# Does a longer whisker need more voltage to melt?

**Student:** You say that the voltage which brings the middle of a bridging whisker to its melting temperature $T_m$ is

$$V_0=2\sqrt{L_0\,(T_m^2-T_0^2)},$$

whatever the length and radius. I don't believe it. A longer whisker has more surface to lose heat from.

**Lecturer:** Your objection hits one premise: no heat leaves through the side. Let us keep the others. The whisker is a uniform cylinder of length $\ell$ and radius $r$, in steady state, with both ends at $T_0$. Temperature varies along the axis $x$ alone, thermoelectric effects are left out, and $V$ is the voltage across the whisker itself. The thermal conductivity $\kappa$ and resistivity $\rho$ obey the Wiedemann-Franz law $\kappa\rho=L_0T$, with $L_0=\frac{\pi^2}{3}(k_B/e)^2$.

**Student:** And in vacuum, the side loss is radiation?

**Lecturer:** Yes. Let the surface be grey with constant emissivity $\varepsilon$, facing black walls at $T_0$. A cylinder has side area $2/r$ per unit volume, so the loss per volume is

$$q=\frac{2\varepsilon\sigma}{r}\,(T^4-T_0^4),$$

where $\sigma$ is the Stefan-Boltzmann constant. With current density $J$, the energy balance reads

$$\frac{d}{dx}\!\left(\kappa\frac{dT}{dx}\right)+\rho J^2=q .$$

**Student:** Length and radius are in there. How do they ever drop out?

**Lecturer:** Replace position by voltage. Put $x=0$ at the midpoint and let $\phi$ be the potential drop counted from there, so $d\phi/dx=\rho J$ and the ends sit at $\phi=\pm V/2$. Then $\kappa\,dT/dx=\kappa\rho J\,dT/d\phi=\tfrac12 L_0J\,d(T^2)/d\phi$. Differentiate once more and divide by $\rho J^2$:

$$\frac{L_0}{2}\frac{d^2(T^2)}{d\phi^2}=-1+\frac{q}{\rho J^2}.$$

With $q=0$, no length, radius or resistivity is left. The last term is where your surface enters.

## The correction

**Student:** Then keep that term. What does it do to the voltage?

**Lecturer:** By symmetry $d(T^2)/d\phi=0$ at the midpoint. Integrating twice from there to the end, with $T=T_m$ at the midpoint, gives

$$V^2=4L_0(T_m^2-T_0^2)+8\int_0^{V/2}\left(\frac V2-\phi\right)\frac{q}{\rho J^2}\,d\phi .$$

The first term is $V_0^2$. The weight $V/2-\phi$ is largest at the midpoint and zero at the end, so heat lost near the middle counts most.

**Student:** But you can't evaluate that integral. Radiation changes the temperature profile and the current inside it.

**Lecturer:** Those changes are proportional to $\varepsilon$ at lowest order, and they multiply $q$, which already contains $\varepsilon$. To first order we may use the profile without radiation. Writing $V=V_0+\delta V$ and $V^2\approx V_0^2+2V_0\,\delta V$,

$$\frac{\delta V}{V_0}=\frac{4}{V_0^2}\int_0^{V_0/2}\left(\frac{V_0}{2}-\phi\right)\frac{q}{\rho J^2}\,d\phi .$$

**Student:** You still need $\rho(T)$. The original formula didn't.

**Lecturer:** Right, the correction needs one more premise. Take $\kappa$ constant, which by Wiedemann-Franz means $\rho=L_0T/\kappa$. The profile without radiation, $T^2=T_m^2-\phi^2/L_0$, is solved by

$$T=T_m\cos\theta,\qquad \phi=\sqrt{L_0}\,T_m\sin\theta .$$

Inserting this in $d\phi/dx=\rho J$ gives $d\theta/dx=\sqrt{L_0}\,J/\kappa$, a constant. Hence $\theta=2\theta_0x/\ell$, with $\cos\theta_0=T_0/T_m$, and $J=2\kappa\theta_0/(\sqrt{L_0}\,\ell)$. Substitution yields

$$\frac{\delta V}{V_0}=\Lambda G,\qquad \Lambda=\frac{\varepsilon\sigma T_m^3\ell^2}{2\kappa r},$$

$$G=\frac{1}{\theta_0^2\sin^2\theta_0}\int_0^{\theta_0}(\sin\theta_0-\sin\theta)(\cos^4\theta-\cos^4\theta_0)\,d\theta .$$

With $s=\sin\theta_0$ and $c=\cos\theta_0$, the integral equals

$$s\left[\frac{3\theta_0}{8}+\frac{\sin2\theta_0}{4}+\frac{\sin4\theta_0}{32}-c^4\theta_0\right]-\frac{1-c^5}{5}+c^4(1-c).$$

Both factors in the integrand are positive between the limits, so radiation raises the required voltage.

**Student:** So I was right about length. Why $\ell^2/r$, though, and not just the surface area?

**Lecturer:** Because the heating changes too. At fixed voltage and fixed temperature profile, the Joule power scales as $r^2/\ell$, while the radiated power scales as $r\ell$. Their ratio scales as $\ell^2/r$. Doubling the length therefore quadruples the relative correction.

## An indium-type whisker with ends at 250 K

**Student:** Fine. Is it large enough to rescue my objection for an indium whisker in vacuum?

**Lecturer:** Let us use a model of one. The assumed parameters are $T_m=$ 430 K, $\kappa=$ 80 W/(m K), $\varepsilon=$ 0.1, $r=$ 1 µm and $\ell=$ 1 mm. The ends and walls are at 250 K. The numbers belong to this model, not to indium as a measured material.

| Quantity | Value |
|---|---|
| $V_0$, no radiation | 109 mV |
| $\Lambda$ | 0.00282 |
| $G$ | 0.401 |
| $\delta V/V_0$ | 0.113 % |
| $\delta V$ | 0.123 mV |

**Student:** Less than one percent. But you dropped the higher orders. Perhaps they are the ones that matter.

**Lecturer:** We can test that by solving the model with radiation kept in full. Put $y=T/T_m$, $\xi=2x/\ell$ and $\omega=\sqrt{L_0}\,J\ell/(2\kappa)$. The energy balance becomes

$$\frac{d^2y}{d\xi^2}=-\omega^2y+\Lambda(y^4-c^4).$$

Multiply by $dy/d\xi$ and integrate from the midpoint, where $y=1$ and the slope is zero. With $y=\cos t$ the result is

$$\frac{dt}{d\xi}=\sqrt{\omega^2-2\Lambda h},\qquad h=\frac{\frac15(1+y+y^2+y^3+y^4)-c^4}{1+y}.$$

The end lies at $\xi=1$, where $t=\theta_0$. That condition fixes $\omega$, and integrating $\rho J$ along the whisker then gives the voltage:

$$\int_0^{\theta_0}\frac{dt}{\sqrt{\omega^2-2\Lambda h}}=1,\qquad \frac{V}{V_0}=\frac{\omega}{\sin\theta_0}\int_0^{\theta_0}\frac{\cos t\,dt}{\sqrt{\omega^2-2\Lambda h}} .$$

For our whisker this raises the voltage by 0.1129 %, against 0.1129 % at first order. The two differ by 0.043 % of the correction itself.

**Student:** Then at what length does my surface start to count?

**Lecturer:** Choose a threshold, say a correction of 1 %. Since $\delta V/V_0\propto\ell^2$ at fixed radius, the first-order result reaches it at

$$\ell_*=\ell\sqrt{\frac{\text{threshold}}{\delta V/V_0}},$$

which is 2.98 mm for this model. Shrinking the radius at fixed length also increases the correction, as $1/r$.

The first-order correction is compared with the full solution as the length varies, with the radius held at 1 µm, the ends and walls at 250 K, and $T_m$, $\kappa$ and $\varepsilon$ as before. The two curves are barely distinguishable where they cross the 1 % threshold, and only for much longer whiskers does the full solution fall slightly below the first-order result.

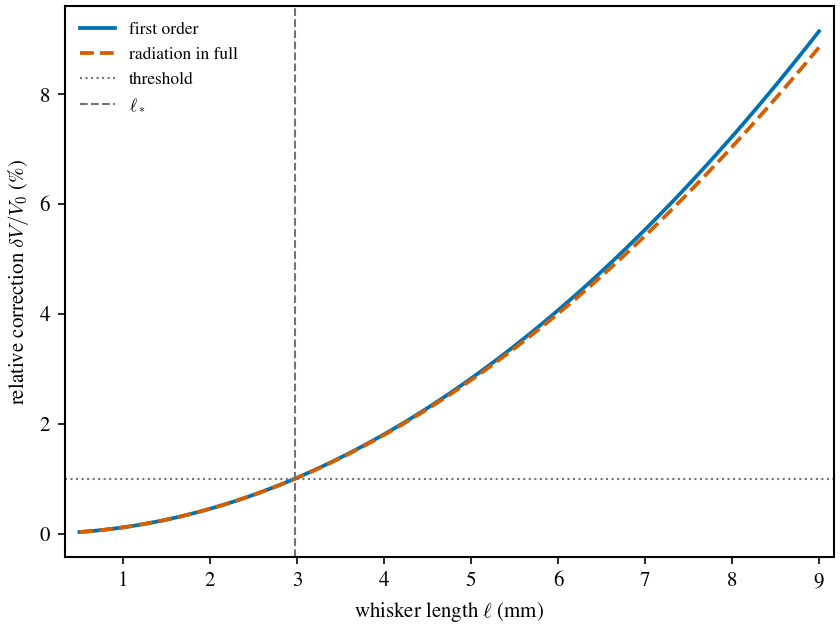

**Student:** So the voltage is independent of length and radius when the side is insulated, and radiation brings both back through $\ell^2/r$.

**Lecturer:** Yes. For the whisker we chose, that return costs 0.123 mV on top of 109 mV.